# How deep can a slit be before silica redeposits during nitride removal?

I am stripping nitride from the walls of a slit of width $w$ = 100 nm and depth $L$ = 10 µm, closed at the bottom. A fraction $f$ = 0.5 of each wall is nitride, which releases dissolved silicon with flux $J$. The rest is oxide, which takes it up with flux $k(C-C_s)$. The bath holds the mouth at $C_0$ = 1 mol/m³, below the saturation value $C_s$. If I lower the temperature so that the nitride releases silicon more slowly, does the slit stay free of deposit?

---

## Answer

Let $x$ run from the mouth ($x=0$) to the bottom ($x=L$). Assume a steady state, no flow, a concentration uniform across the width, and constant $w$, $k$, $J$ and diffusivity $D$. Average the nitride and oxide along the walls, with $0<f<1$, and take the floor as inert and impermeable. The oxide law holds for both signs: oxide dissolves where $C<C_s$ and grows where $C>C_s$.

The silicon balance with two walls is

$$wD\,C''+2fJ-2(1-f)k(C-C_s)=0,$$

or

$$C''=\frac{C-C_m}{\ell^2},\qquad \ell^2=\frac{wD}{2(1-f)k},\qquad C_m=C_s+\frac{fJ}{(1-f)k}.\tag{1}$$

At $C=C_m$, release and uptake cancel locally. The ordering is $C_0<C_s<C_m$.

### A wrong attempt

**This attempt is wrong, and so is its result.** It argues that the slit is filled with bath liquid, so both ends can be given the bath value:

$$C(0)=C_0,\qquad C(L)=C_0.\quad\text{(wrong)}\tag{2}$$

The solution of (1) is then

$$\tilde C(x)=C_m-(C_m-C_0)\frac{\cosh[(x-L/2)/\ell]}{\cosh(L/2\ell)}.$$

It peaks at mid-depth. Setting the peak equal to $C_s$ gives

$$\tilde L_c=2\ell\,\operatorname{arcosh}\frac{C_m-C_0}{C_m-C_s}.\quad\text{(wrong)}$$

### The symptom

Evaluate the diffusive flux into the floor:

$$-D\tilde C'(L)=\frac{D(C_m-C_0)}{\ell}\tanh\frac{L}{2\ell}>0.$$

Silicon is passing through an impermeable solid. The net release from the walls, per unit length of slit, is

$$\int_0^L2(1-f)k\,(C_m-\tilde C)\,dx=\frac{2wD(C_m-C_0)}{\ell}\tanh\frac{L}{2\ell}.$$

Multiplying the floor flux by $w$ shows that half of this release vanishes through the bottom.

### The faulty line

The fault is the second condition in (2). Fixing a concentration there connects the bottom to a reservoir that absorbs whatever arrives. A closed, inert floor fixes the flux, and the concentration at the floor must come out of the solution:

$$C(0)=C_0,\qquad C'(L)=0.\tag{3}$$

### The mended derivation

Write the general solution of (1) as

$$C=C_m+A\cosh\frac{L-x}{\ell}+B\sinh\frac{L-x}{\ell}.$$

Zero flux at the floor gives $B=0$, and the mouth value fixes $A$:

$$C(x)=C_m-(C_m-C_0)\frac{\cosh[(L-x)/\ell]}{\cosh(L/\ell)}.\tag{4}$$

The net wall release is now $wD(C_m-C_0)\tanh(L/\ell)/\ell$. This equals the outflow $wDC'(0)$ at the mouth, so the balance closes.

Since $C'>0$ for $x<L$, the concentration is highest at the bottom. Redeposition begins there when $C(L)=C_s$, that is, at the depth $L_c$ given by

$$\boxed{\cosh\frac{L_c}{\ell}=\frac{C_m-C_0}{C_m-C_s}=1+\frac{(1-f)k(C_s-C_0)}{fJ}}\tag{5}$$

Hence $\tilde L_c=2L_c$. The wrong profile has zero slope at mid-depth, so its upper half is the solution for a closed slit of depth $L/2$.

### The size of the error in the cooled slit

Represent the two temperatures by the assumed model parameters in the first four rows. The results below belong to this model.

| Quantity | Warm | Cooled |
|---|---|---|
| $J$ in mol/(m² s), assumed | 5 × 10⁻⁶ | 10⁻⁶ |
| $D$ in m²/s, assumed | 3 × 10⁻¹⁰ | 2 × 10⁻¹⁰ |
| $k$ in m/s, assumed | 10⁻⁶ | 5 × 10⁻⁷ |
| $C_s$ in mol/m³, assumed | 2.5 | 2 |
| $C_m$ in mol/m³ | 7.50 | 4 |
| $\ell$ in µm | 5.48 | 6.32 |
| $L_c$ in µm | 4.14 | 6.09 |
| $\tilde L_c$ in µm (wrong) | 8.29 | 12.2 |

The wrong attempt says that cooling cures the problem: it moves $\tilde L_c$ past the slit's depth of 10 µm and predicts a peak of 1.74 mol/m³, below saturation.

The correct critical depth also grows on cooling, but it remains below $L$. By (4), the bottom reaches 2.82 mol/m³, or 1.41 times saturation. Setting $C=C_s$ in (4) gives the height $d$ above the floor up to which oxide grows:

$$\cosh\frac{d}{\ell}=\frac{C_m-C_s}{C_m-C_0}\cosh\frac{L}{\ell}.$$

Silica therefore deposits along the lowest 7.05 µm of a slit that the wrong attempt declares clean.

The correct profile (4) and the wrong profile $\tilde C(x)$ are compared in the plot for the cooled slit, with the same depth $L$ = 10 µm and mouth value $C_0$ = 1 mol/m³. The wrong profile peaks at mid-depth and is forced back to $C_0$ at the floor, so it never reaches $C_s$ = 2 mol/m³. The correct one crosses saturation at $x=L-d$ = 2.95 µm and keeps rising until it meets the floor with zero slope.

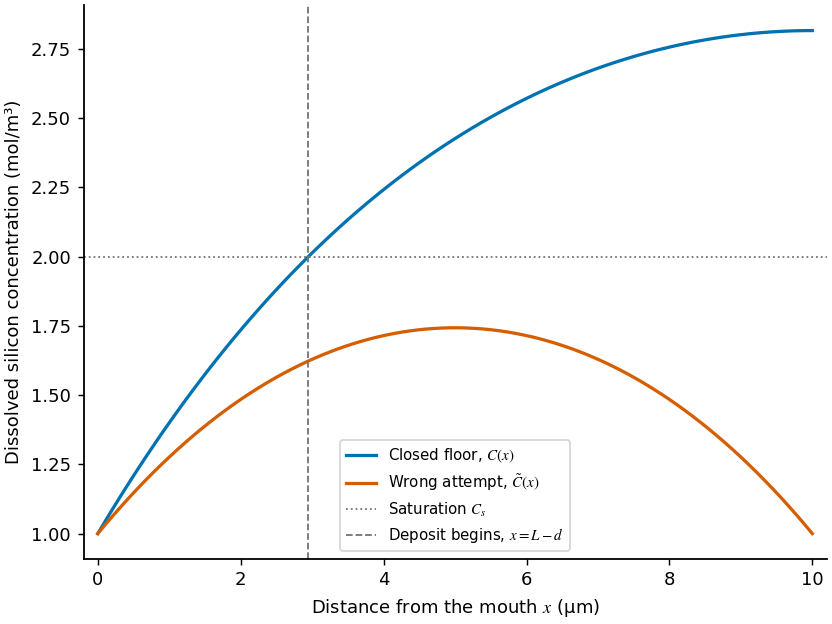

Solving (5) for $J$ at the given depth yields the largest release flux that avoids deposition:

$$J_{\max}=\frac{(1-f)k(C_s-C_0)}{f\,[\cosh(L/\ell)-1]}.$$

The wrong attempt has $L/2$ in place of $L$, so it overestimates this limit by the factor

$$\frac{\cosh(L/\ell)-1}{\cosh(L/2\ell)-1}=4\cosh^2\frac{L}{4\ell},$$

which is 4.66 for the cooled slit. With the other cooled parameters held fixed, the release must fall to 3.26 × 10⁻⁷ mol/(m² s), a further factor of 3.07 below the cooled value, for the slit to stay free of deposit.